\section{Boltzmann statistics in the hole density of compensated Mg-doped GaN}

Consider the neutral, uniform part of a p-GaN gate layer with acceptor density $N_A$ and a smaller density $N_D$ of fully ionised compensating donors. Electrons are neglected, and each acceptor has one level at energy $E_A$ above the valence band edge $E_v$. Let $g$ be the degeneracy of the neutral acceptor divided by that of the ionised one, and let $\eta=(E_v-E_F)/kT$. For a parabolic band of density-of-states mass $m_h$,
\begin{equation}
p=N_v F_{1/2}(\eta),\qquad
N_v=2\left(\frac{2\pi m_h kT}{h^2}\right)^{3/2},\qquad
F_{1/2}(\eta)=\frac{2}{\sqrt{\pi}}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}} .
\label{eq:fd}
\end{equation}
With $K=(N_v/g)\,e^{-E_A/kT}$, the acceptor occupation gives the neutrality condition
\begin{equation}
p+N_D=\frac{N_A}{1+N_v e^{\eta}/K} .
\label{eq:neutral}
\end{equation}

\subsection*{Where the assumption enters}

Non-degenerate statistics replaces $N_v e^{\eta}$ in Eq.~\eqref{eq:neutral} by $p$. The condition becomes $(p+N_D)(K+p)=KN_A$, whose positive root is
\begin{equation}
p_0=\frac{1}{2}\left\{-(N_D+K)+\sqrt{(N_D+K)^2+4(N_A-N_D)K}\right\} .
\label{eq:p0}
\end{equation}
The acceptor occupation itself needs no such replacement.

\subsection*{First correction}

For $e^{\eta}<1$, expanding the integrand of Eq.~\eqref{eq:fd} in powers of $e^{\eta}$ and integrating term by term gives
\begin{equation}
\frac{p}{N_v}=e^{\eta}-\frac{e^{2\eta}}{2^{3/2}}+\dots,
\qquad
N_v e^{\eta}=p+\frac{p^2}{2^{3/2}N_v}+\dots
\label{eq:inverse}
\end{equation}
Inserting the second series into Eq.~\eqref{eq:neutral} yields
\begin{equation}
(p+N_D)\left(K+p+\frac{p^2}{2^{3/2}N_v}\right)=KN_A .
\end{equation}
Now set $p=p_0+\delta p$ and keep first order in $1/N_v$, holding $K$, $N_A$ and $N_D$ fixed. The zeroth-order terms cancel, leaving
\begin{equation}
\delta p\,(2p_0+N_D+K)+\frac{p_0^2(p_0+N_D)}{2^{3/2}N_v}=0,
\end{equation}
and therefore
\begin{equation}
\frac{\delta p}{p_0}=-\frac{p_0}{2^{3/2}N_v}\,
\frac{p_0+N_D}{2p_0+N_D+K} .
\label{eq:corr}
\end{equation}
The sign is negative: at a given $p$, Fermi--Dirac statistics requires a larger $e^{\eta}$, which neutralises more acceptors. The last fraction is below one, so the magnitude of this first-order shift is less than $p_0/(2^{3/2}N_v)$.

\subsection*{Size in the gate layer at 425 K}

The model layer has the assumed parameters $N_A=$ 3 × 10¹⁹ cm$^{-3}$, $N_D=$ 2 × 10¹⁸ cm$^{-3}$, $E_A=$ 0.17 eV, $g=$ 4 and $m_h=$ 1.5 free-electron masses. These give $N_v=$ 7.77 × 10¹⁹ cm$^{-3}$ and $K=$ 1.87 × 10¹⁷ cm$^{-3}$. Equation~\eqref{eq:p0} then yields $p_0=$ 1.44 × 10¹⁸ cm$^{-3}$, so that $p_0/N_v=$ 0.0186.

The last fraction in Eq.~\eqref{eq:corr} is 0.679, and the first correction lowers the hole density by 0.446 \%, or 6.44 × 10¹⁵ cm$^{-3}$. Solving Eqs.~\eqref{eq:fd} and \eqref{eq:neutral} numerically, without the expansion, lowers it by 0.443 \%. For this model layer, dropping the Boltzmann assumption thus changes the hole density by less than one per cent.

Acceptor energy $E_A$ is varied in the plot of the reduction of the hole density relative to $p_0$, from the first correction and from the full numerical solution, with $T=$ 425 K, $N_A=$ 3 × 10¹⁹ cm$^{-3}$, $N_D=$ 2 × 10¹⁸ cm$^{-3}$, $g=$ 4 and $m_h=$ 1.5 free-electron masses held fixed. The reduction grows as the level becomes shallower and exceeds one per cent towards the left of the plot, while at the model layer's $E_A=$ 0.17 eV the two curves nearly coincide below that mark.

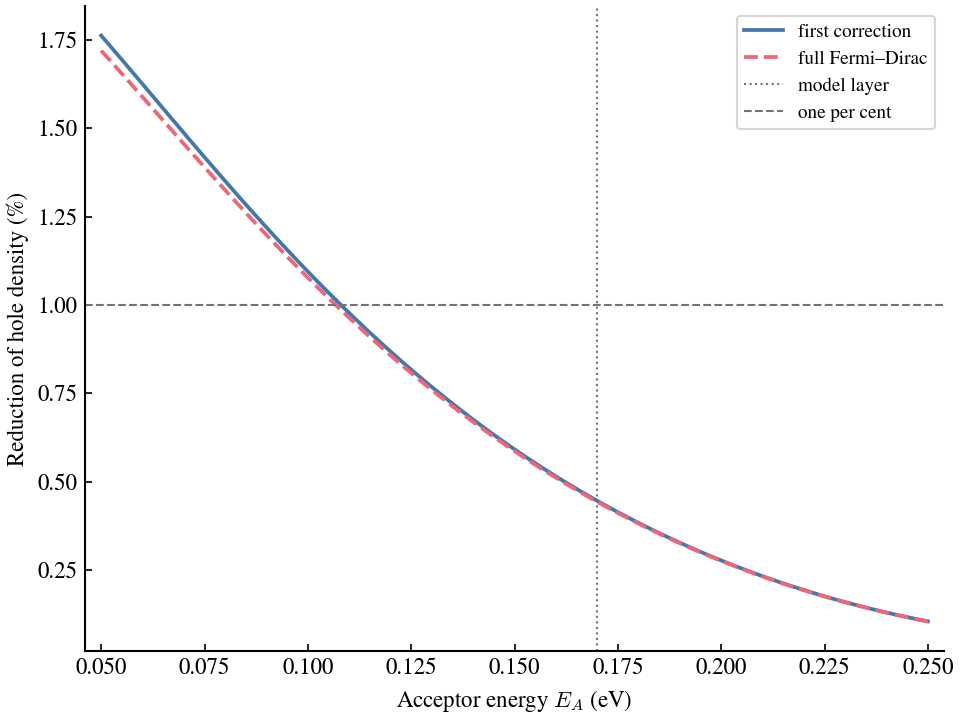

